# Core norm of a difference of two states

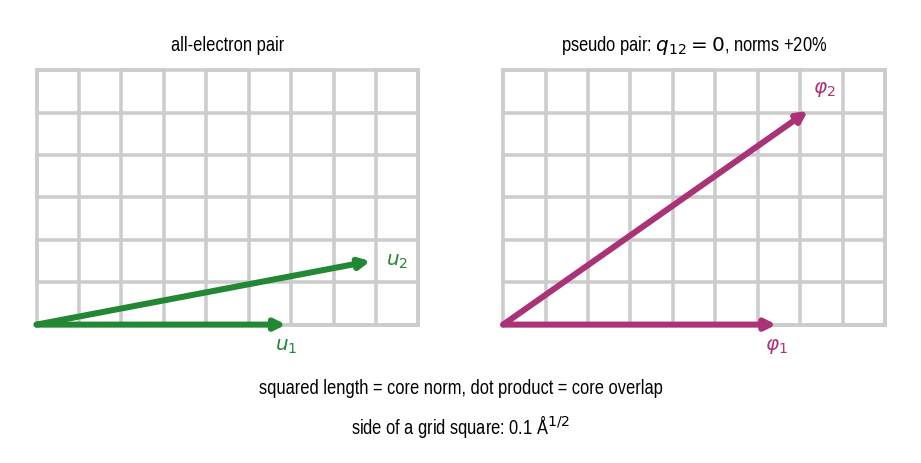

**The claim:** "Both pseudo functions have core norms 20% too large, but their mutual overlap is exact. Any superposition of them therefore has a core norm wrong by 20% at most."

**The part that refutes it:** the gap between the two arrow tips in each panel.

The arrows stand for s-wave radial functions of a model atom, integrated numerically out to a core radius of 1.20 Å. One belongs to a bound valence level, the other to a scattering state at 10 eV, and both are scaled to 1 at the core radius. On the right are pseudo functions whose norms were deliberately made too large, while $q_{12}=\langle u_1|u_2\rangle-\langle\varphi_1|\varphi_2\rangle$ was held at zero. Directions in the drawing are not directions in space; only lengths and dot products carry meaning.

Since superpositions add like arrows, the line from the tip of $u_1$ to the tip of $u_2$ is $u_2-u_1$. Its squared length is a core norm that nobody has drawn, and the grid is enough to estimate it. In the green panel the step is about 2 squares across and 1.5 up:

$$2^2+1.5^2\approx 6.3,$$

and since each grid square has an area of 0.01 Å, the norm is about 0.06 Å.

Now count the same step between the purple tips. Almost all of it is vertical, and its squared length comes out about four times the green one. The error in this superposition is roughly 300%, not 20%.

The exact overlap explains where the excess comes from. For either sign,

$$\|\varphi_2\pm\varphi_1\|^2-\|u_2\pm u_1\|^2=0.2\left(\|u_1\|^2+\|u_2\|^2\right)\approx0.2\ \text{Å},$$

because the cross terms cancel. The sum and the difference thus receive the same absolute error. What differs is the norm it is added to. Laid end to end, the green arrows reach about 13.8 squares across and 1.5 up, a norm of 1.9 Å, so the sum is only about 10% too large. The difference starts from a small remainder, left when two nearly parallel arrows cancel, and the same 0.2 Å swamps it.

The angle tells the same story. Longer arrows can keep their dot product only by opening up, and the part of the second function that is independent of the first grows far more than 20%: compare the heights of the tips of $u_2$ and $\varphi_2$.

The condition $q_{12}=0$ does make the two-projector nonlocal potential Hermitian. To give every superposition the right core norm, the two individual norms must be conserved as well. The triangles formed by the arrows and the tip-to-tip line would then be congruent.